# One exponential does not give the emission rate of implant damage

**The first attempt below is wrong.** It fits one exponential to the whole decay of stored interstitials and reads the fitted rate as their emission rate.

## Setting

A 200 keV implant into a model semiconductor leaves a thin sheet of interstitial clusters at depth $L$ = 300 nm, which I anneal at 800 °C. Let $Q(t)$ be the number of stored interstitials per unit area. I want the emission rate $\nu$, the probability per unit time that a stored interstitial leaves its cluster.

The assumed parameters are:

- initial store $Q_0$ = 10¹⁴ cm⁻²;
- emission rate $\nu$ = 3 × 10⁻³ s⁻¹;
- capture coefficient per stored interstitial $k$ = 3 × 10⁻¹⁶ cm³/s;
- diffusivity of free interstitials $D$ = 10⁻⁷ cm²/s.

The implant energy enters through $L$ and $Q_0$, and the temperature through $\nu$, $k$ and $D$. All results are the model's. My readings are made up: they are the noise-free times $t_i$ at which $Q/Q_0$ reaches six chosen fractions $f_i$, taken from Eq. (6) below. A sound analysis of them must return the assumed $\nu$.

## The wrong attempt

I argue that each stored interstitial is emitted at rate $\nu$, so that

$$\frac{dQ}{dt}=-\nu Q\qquad\text{(wrong)}.\tag{1}$$

I therefore fit $Q=Q_0e^{-\lambda t}$, with $Q_0$ held at its known value. With $u_i=\ln(1/f_i)$, the fitted times are $u_i/\lambda$. The fractions are fixed and the times are read, so I minimise $\sum_i(t_i-u_i/\lambda)^2$ and obtain

$$\frac1\lambda=\frac{\sum_i u_it_i}{\sum_i u_i^2}.\tag{2}$$

| $f_i$ | Reading $t_i$ (s) | Fitted time $u_i/\lambda$ (s) |
|---|---|---|
| 0.8 | 674 | 261 |
| 0.5 | 1731 | 812 |
| 0.2 | 2936 | 1885 |
| 0.1 | 3468 | 2697 |
| 0.03 | 4079 | 4107 |
| 0.01 | 4505 | 5394 |

**Wrong answer:** the emission rate is $\lambda$ = 8.54 × 10⁻⁴ s⁻¹, and an interstitial waits on average 1171 s to be emitted.

## The symptom

If Eq. (1) held, the rate over each interval, $(u_i-u_{i-1})/(t_i-t_{i-1})$ with $u_0=t_0=0$, would be the same. I list it beside the residuals.

| $f_i$ | Residual $t_i-u_i/\lambda$ (s) | Interval rate (s⁻¹) |
|---|---|---|
| 0.8 | 413 | 3.31 × 10⁻⁴ |
| 0.5 | 919 | 4.45 × 10⁻⁴ |
| 0.2 | 1051 | 7.60 × 10⁻⁴ |
| 0.1 | 770 | 0.00131 |
| 0.03 | -29 | 0.00197 |
| 0.01 | -889 | 0.00258 |

The residuals form a positive run followed by a negative one. The interval rate rises at every step, by a factor of 7.8 from first to last.

Curvature alone could mean that $\nu$ changes as the clusters shrink, so I make a second check. I put the same clusters, with the same $Q_0$, at depth $L/2$ and repeat the readings and the fit. The fitted rate becomes 0.00133 s⁻¹, larger by a factor of 1.56. The emission rate is a property of the clusters and has not changed. A rate that depends on the distance to the surface must contain transport.

## The faulty line

The fault is Eq. (1), which equates gross emission with net loss. An emitted interstitial can be captured again. I take the number of capture sites to be proportional to $Q$. With $C$ the concentration of free interstitials at the sheet, the balance is then

$$\frac{dQ}{dt}=-\nu Q+kCQ.\tag{3}$$

Dropping the second term requires $kC/\nu\ll1$. Yet carrying the flux $\nu Q_0$ of Eq. (1) to an absorbing surface by steady diffusion requires $C=\nu Q_0L/D$. This gives $kC/\nu=kQ_0L/D$ = 9.0, so the term I dropped would exceed the term I kept.

## The mended derivation

My premises are these:

- The coefficients $\nu$, $k$ and $D$ are constant during the anneal.
- The sheet has zero thickness, and the surface is a perfect sink at which the free concentration is zero.
- No interstitials are trapped between sheet and surface, and no net flux goes deeper.
- The free interstitials are quasi-steady, so the net release equals the flux to the surface at each instant.

The profile between surface and sheet is then linear and carries the flux $DC/L$. Equating this flux to the net release gives

$$\nu Q-kCQ=\frac{DC}{L},\qquad C=C^*\frac{aQ}{1+aQ},\tag{4}$$

where $C^*=\nu/k$ is the concentration at which capture balances emission, and $a=kL/D$. I define $F=DC^*/L$, so that $Fa=\nu$. Inserting Eq. (4) into Eq. (3),

$$\frac{dQ}{dt}=-F\,\frac{aQ}{1+aQ}=-\frac{\nu Q}{1+aQ}.\tag{5}$$

The net loss is thus the fraction $1/(1+aQ)$ of the gross emission. Separating variables gives $[1+1/(aQ)]\,dQ=-F\,dt$, and integration from $Q_0$ yields

$$\boxed{Q_0-Q+\frac1a\ln\frac{Q_0}{Q}=Ft.}\tag{6}$$

**Surface-limited loss, $aQ\gg1$.** Recapture holds $C$ near $C^*$, and diffusion to the surface sets the loss. Equation (5) tends to $dQ/dt=-F$, so the decay is linear, $Q\simeq Q_0-Ft$.

**Emission-limited loss, $aQ\ll1$.** Equation (6) rearranges to $Q=Q_0e^{a(Q_0-Q)}e^{-\nu t}$. The tail is therefore $Q\simeq Q_0e^{aQ_0}e^{-\nu t}$, an exponential whose rate is the emission rate.

The crossover lies at $Q=1/a$, where half of the emission is recaptured. In my setting $F$ = 3.33 × 10¹⁰ cm⁻² s⁻¹ and $1/a$ = 1.11 × 10¹³ cm⁻². Equation (6) puts the crossover at

$$t_c=\frac{aQ_0-1+\ln(aQ_0)}{\nu},$$

which is 3399 s. By then 89% of the store has gone.

To analyse the readings I write Eq. (6) as

$$t_i=\frac{u_i}{\nu}+\frac{Q_0}{F}(1-f_i).\tag{7}$$

This is linear in the two unknowns $1/\nu$ and $Q_0/F$. Least squares on the same six readings gives $Q_0/F$ = 3000 s and $\nu$ = 0.00300 s⁻¹, the assumed emission rate.

The plot below shows $Q/Q_0$ on a logarithmic axis for $L$ = 300 nm and $aQ_0$ = 9.0, with Eq. (6), the six readings taken from it, and the wrong fit. Equation (6) starts with a shallow slope, because most of the emission is recaptured, and its decay rate approaches $\nu$ only well after $t_c$. The single exponential is a straight line on this axis, so it falls too fast at first and too slowly in the tail.

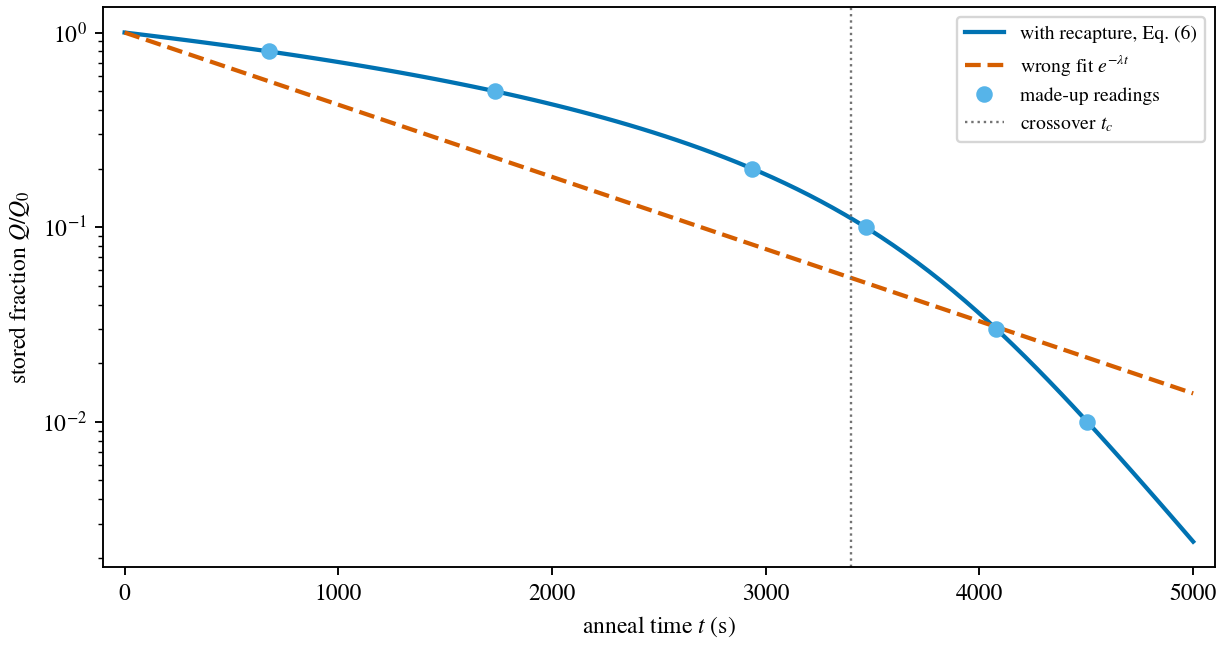

## The size of the error

Substituting Eq. (7) into Eq. (2), and using $Q_0/F=aQ_0/\nu$, shows what the wrong fit measures:

$$\frac{\nu}{\lambda}=1+g\,aQ_0,\qquad g=\frac{\sum_i u_i(1-f_i)}{\sum_i u_i^2}.\tag{8}$$

The number $g$ is the mean, with weights $u_i^2$, of the values $\varphi(u_i)$ of

$$\varphi(u)=\frac{1-e^{-u}}{u}=\int_0^1e^{-uy}\,dy.$$

For $u>0$ this function decreases and lies between 0 and 1. Hence $0<g<1$, and this fit underestimates $\nu$ for any choice of fractions.

Both symptoms follow. The residuals equal $(Q_0/F)\,u_i[\varphi(u_i)-g]$, so they change sign once, from positive to negative. The local rate $-d\ln Q/dt=\nu/(1+aQ)$ rises as $Q$ falls. The depth enters when I rewrite Eq. (8) as

$$\frac1\lambda=\frac1\nu+\frac{gQ_0L}{DC^*}.$$

At fixed $Q_0$ and fixed fractions, the fitted time constant is linear in $L$, with intercept $1/\nu$. My two depths give $2/\lambda(L/2)-1/\lambda(L)$ = 333 s, in agreement with the fit of Eq. (7).

For the sheet at 300 nm and 800 °C, $g$ = 0.279 and $aQ_0$ = 9.0. **The single exponential underestimates the model's emission rate by a factor of 3.51, or by 72%.** It gives a mean wait for emission of 1171 s in place of 333 s. Even the last interval rate in the second table is 14% below $\nu$.

If I convert the rate to a barrier through $\nu=\nu_0e^{-E/k_BT}$, with a fixed prefactor $\nu_0$ and absolute temperature $T$, the slip makes $E$ too high by $k_BT\ln(1+g\,aQ_0)$ = 0.116 eV.